# The pressure of greatest logarithmic sensitivity of a Pirani gauge

**Student:** A heated plate in a sealed resonator package loses heat through the gas, and we infer the pressure from that loss. Why should one pressure be easier to read than another?

**Lecturer:** That follows from the shape of the conductance curve, so we derive the curve first. The plate receives a steady power $P$ and settles at a uniform temperature $T_0+\Delta T$, while the package stays at $T_0$. We define the thermal conductance $G=P/\Delta T$ and work to first order in $\Delta T/T_0$. Heat leaves by three parallel paths: supports, radiation and gas.

There are $N$ supports of length $L$, width $w$, thickness $t$ and thermal conductivity $\kappa_s$, and we take their sides to be insulated. By Fourier's law each conducts $\kappa_s wt/L$. We write the radiated power as $\varepsilon\sigma A[(T_0+\Delta T)^4-T_0^4]$, where $A$ is the area of one face, $\sigma$ the Stefan–Boltzmann constant and $\varepsilon$ an effective emissivity for the whole plate. To first order the bracket is $4T_0^3\Delta T$, so these two paths give the pressure-independent conductance

$$G_s=\frac{N\kappa_s wt}{L}+4\varepsilon\sigma AT_0^3 .$$

## The gas path

**Student:** For a gas of conductivity $\kappa$ in a gap of width $d$, I would write $\kappa A/d$. If $\kappa$ is constant, that contains no pressure either.

**Lecturer:** You have assumed that the gas next to each surface has that surface's temperature. We will calculate the difference instead, from four premises.

1. Heat crosses a plane gap from one face of the plate, at $z=0$, to a wall at $z=d$ with temperature $T_0$. The gap is open to the package, which holds an ideal gas at pressure $p$. Its molecules have mass $m$ and $r$ classical rotational degrees of freedom.
2. The molecules form two streams, one leaving the plate and one approaching it. Each is half of a Maxwell distribution, with temperatures $T_+(z)$ and $T_-(z)$ respectively. There is no net flow of molecules.
3. Reflection at either surface moves a stream's temperature a fraction $a$ of the way to that surface's temperature, with $0<a\le1$.
4. The mean $T_g=(T_++T_-)/2$ obeys Fourier's law throughout the gap, with a constant $\kappa$ independent of pressure.

With number density $p/(k_BT_0)$, where $k_B$ is Boltzmann's constant, each stream carries the molecular flux

$$\Phi=\frac{p}{k_BT_0}\int_0^\infty v_z\sqrt{\frac{m}{2\pi k_BT_0}}\,e^{-mv_z^2/2k_BT_0}\,dv_z=\frac{p}{\sqrt{2\pi mk_BT_0}} .$$

**Student:** And each molecule brings $\tfrac32k_BT$ of translational energy?

**Lecturer:** Molecules cross a plane at a rate proportional to $v_z$, so the average must carry that weight. For the normal motion in a stream at temperature $T$,

$$\frac{\int_0^\infty \tfrac12mv_z^3\,e^{-mv_z^2/2k_BT}\,dv_z}{\int_0^\infty v_z\,e^{-mv_z^2/2k_BT}\,dv_z}=k_BT .$$

By equipartition the two tangential motions add $k_BT$ and the rotations add $rk_BT/2$. A crossing molecule therefore carries $CT$ on average, with $C=(2+r/2)k_B$, and the net heat flux is

$$q=\Phi C\,(T_+-T_-).$$

The temperature difference is already of first order, so $\Phi$ can be evaluated at $T_0$. In the steady state $q$ is independent of $z$.

**Student:** I still see no jump at the surface.

**Lecturer:** Apply premise 3 at the plate:

$$T_+(0)-T_-(0)=a\,[T_0+\Delta T-T_-(0)].$$

The left side is $q/(\Phi C)$, so the plate is hotter than the arriving stream by $q/(a\Phi C)$. The mean $T_g(0)$ lies above the arriving stream by $q/(2\Phi C)$. Subtracting gives

$$T_0+\Delta T-T_g(0)=\frac{2-a}{2a}\,\frac{q}{\Phi C}.$$

At the wall, premise 3 reads $T_+(d)-T_-(d)=a[T_+(d)-T_0]$, and the same subtraction gives an equal jump $T_g(d)-T_0$. Premise 4 gives $T_g(0)-T_g(d)=qd/\kappa$. The three drops add up to

$$\Delta T=q\left(\frac{1}{\Lambda p}+\frac{d}{\kappa}\right),\qquad \Lambda=\frac{a}{2-a}\,\frac{C}{\sqrt{2\pi mk_BT_0}} .$$

The gas conductance is $qA/\Delta T$. Adding $G_s$ yields

$$G(p)=G_s+G_a\frac{p}{p+p_0},\qquad G_a=\frac{\kappa A}{d},\qquad p_0=\frac{\kappa}{\Lambda d}.$$

Your $\kappa A/d$ is the limit of the gas term for $p\gg p_0$. For $p\ll p_0$ that term tends to $\Lambda Ap$.

**Student:** You assumed premise 4 without deriving it from collisions.

**Lecturer:** Yes, so the expressions for $G_a$ and $p_0$ belong to the model these premises define. The optimisation that follows requires this form of $G(p)$, with $G_s$, $G_a$ and $p_0$ positive and independent of $p$.

## The maximum

**Student:** Then the slope is $dG/dp=G_ap_0/(p+p_0)^2$, which is greatest at zero pressure. Isn't that the best place to measure?

**Lecturer:** We want the smallest fractional error in $p$. Define the logarithmic sensitivity

$$S=\frac{d\ln G}{d\ln p}=\frac pG\frac{dG}{dp}.$$

To first order in a small reading error $\delta G$, the inferred pressure is wrong by

$$\frac{\delta p}{p}=\frac1S\,\frac{\delta G}{G}.$$

Take the three constants as known, and let the fractional reading error $\eta=|\delta G|/G$ be the same at every pressure. The best pressure is then the one that maximises $S$.

Introduce

$$x=\frac{p}{p_0},\qquad s=\sqrt{1+\frac{G_a}{G_s}}>1 .$$

Since $G_a=(s^2-1)G_s$, putting $G$ over a common denominator gives

$$G=G_s\,\frac{1+s^2x}{1+x}.$$

Take the logarithm and apply $d/d\ln p=x\,d/dx$:

$$S=\frac{s^2x}{1+s^2x}-\frac{x}{1+x}=\frac{(s^2-1)\,x}{(1+x)(1+s^2x)} .$$

This is positive for $x>0$ and tends to zero both as $x\to0$ and as $x\to\infty$. The fractional error therefore diverges in the limit you proposed.

**Student:** So we set the derivative to zero. But a stationary point need not be the global maximum.

**Lecturer:** Completing a square settles that. Divide numerator and denominator by $x$. The denominator becomes

$$\frac1x+1+s^2+s^2x=(1+s)^2+\frac{(1-sx)^2}{x},$$

so that

$$S=\frac{s^2-1}{(1+s)^2+(1-sx)^2/x}.$$

The numerator is a positive constant. The last term of the denominator vanishes at $x=1/s$ and is positive at every other $x>0$. Hence $S$ has a unique global maximum, and cancelling a factor $s+1$ gives

$$\boxed{\,p_*=\frac{p_0}{s},\qquad S_{\max}=\frac{s-1}{s+1}\,}$$

Because $S_{\max}<1$, the fractional error in pressure exceeds $\eta$ even at the optimum.

**Student:** I distrust that position. At $p_0$ the conductance is halfway between its limits. Why isn't the optimum there?

**Lecturer:** It would be for a fixed absolute error $\delta G$. In that case

$$\frac{\delta p}{p}=\frac{\delta G}{G_a}\,\frac{(1+x)^2}{x}=\frac{\delta G}{G_a}\left[4+\frac{(1-x)^2}{x}\right],$$

whose magnitude is least at $x=1$. With a fixed fractional error, the absolute error grows with $G$, and the optimum moves down to $p_0/s$. Substituting $x=1/s$ gives

$$G(p_*)=sG_s=\sqrt{G_s\,(G_s+G_a)},$$

so at $p_*$ it is $\ln G$ that lies halfway between its limits.

**Student:** A sealed package need not sit at $p_*$. How much do I lose by missing it?

**Lecturer:** Put $u=\ln(p/p_*)$, so that $x=e^u/s$. Then $1/x+s^2x=2s\cosh u$, and

$$S=\frac{s^2-1}{1+s^2+2s\cosh u}.$$

The peak is symmetric in $u$: a pressure too high by some factor costs as much as one too low by that factor. Half the maximum is reached when the denominator equals $2(1+s)^2$, which happens at

$$p_\pm=p_*e^{\pm u_h},\qquad \cosh u_h=\frac{s^2+4s+1}{2s}.$$

**Student:** Then I will lengthen the supports until the peak reaches whatever low pressure I want.

**Lecturer:** Longer supports reduce $G_s$ and leave $G_a$ and $p_0$ unchanged, so $s$ rises and $p_*$ falls. The sensitivity also rises at every pressure, since $\partial S/\partial s=2sx/(1+s^2x)^2>0$. But $G_s$ stays above its radiative part $G_r=4\varepsilon\sigma AT_0^3$. For any support length, therefore,

$$p_*>p_{\lim}=\frac{p_0}{\sqrt{1+G_a/G_r}} .$$

## A monitor in a resonator package

**Student:** Suppose my package is at 300 K and was sealed at 50 Pa. Is that within the peak?

**Lecturer:** Take a model gauge with the following assumed parameters. The square plate has a side of 200 µm, a gap of 2 µm and an effective emissivity of 0.1. It hangs on 4 supports, each 200 µm long, 2 µm wide and 0.5 µm thick, with conductivity 30 W/(m K). The model gas has a given molecular mass of 28 amu, and we assume $r$ = 2, $a$ = 0.8 and $\kappa$ = 0.025 W/(m K). The assumed reading error is $\eta$ = 0.1 %.

The supports conduct 6.00 × 10⁻⁷ W/K and radiation adds 2.45 × 10⁻⁸ W/K, so $G_s$ = 6.24 × 10⁻⁷ W/K. For the gas, $\Lambda$ = 0.794 W/(m² K Pa), $G_a$ = 5.00 × 10⁻⁴ W/K and $p_0$ = 1.57 × 10⁴ Pa. Hence $s$ = 28.3, and the model's sensitivity peaks at $p_*$ = 556 Pa with $S_{\max}$ = 0.932.

| Condition | $p$ (Pa) | $G$ (W/K) | $S$ | Pressure error $\eta/S$ (%) |
|---|---|---|---|---|
| Low pressure | 1 | 6.56 × 10⁻⁷ | 0.0484 | 2.07 |
| As sealed | 50 | 2.21 × 10⁻⁶ | 0.715 | 0.140 |
| Peak, $p_*$ | 556 | 1.77 × 10⁻⁵ | 0.932 | 0.107 |
| Midpoint, $p_0$ | 1.57 × 10⁴ | 2.51 × 10⁻⁴ | 0.499 | 0.200 |

**Student:** My package is below the peak, and longer supports cannot bring the peak down to it, because $p_{\lim}$ = 110 Pa is still higher.

**Lecturer:** Correct. But $S$ exceeds half its maximum from $p_-$ = 17.2 Pa to $p_+$ = 1.80 × 10⁴ Pa, and your package lies inside that band. At 50 Pa the model gauge keeps 77 % of its peak sensitivity, and the assumed reading error corresponds to a pressure error of 0.070 Pa.

The low-pressure flank of the peak moves down in pressure as the supports lengthen, while the high-pressure flank hardly moves. The curves show $S$ against $p$ for the model gauge, for supports five times longer and for the limit $G_s=G_r$, with all other parameters fixed. Every maximum lies above your 50 Pa, yet longer supports still help there: $S$ rises from 0.715 to 0.913 at five times the length and approaches 0.982 in the limit.

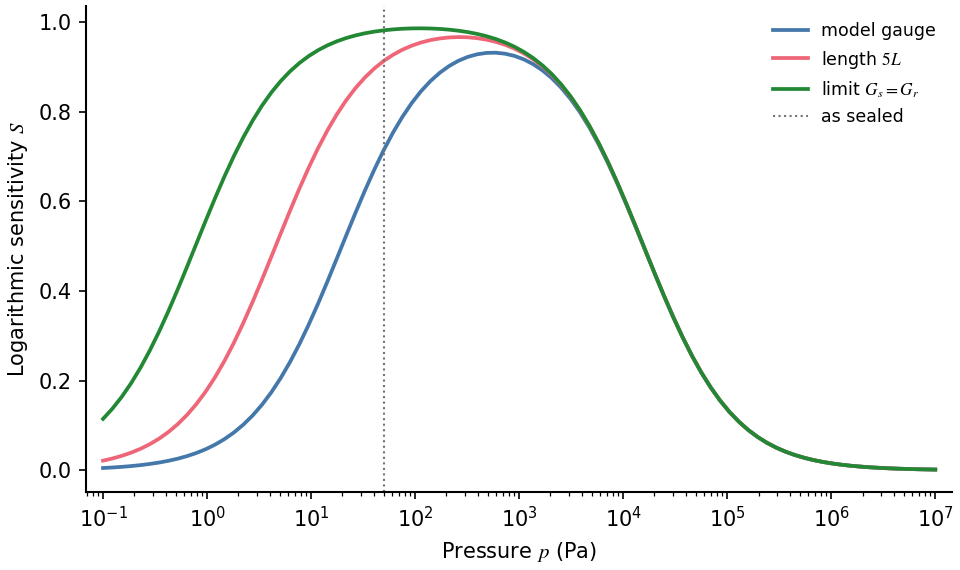

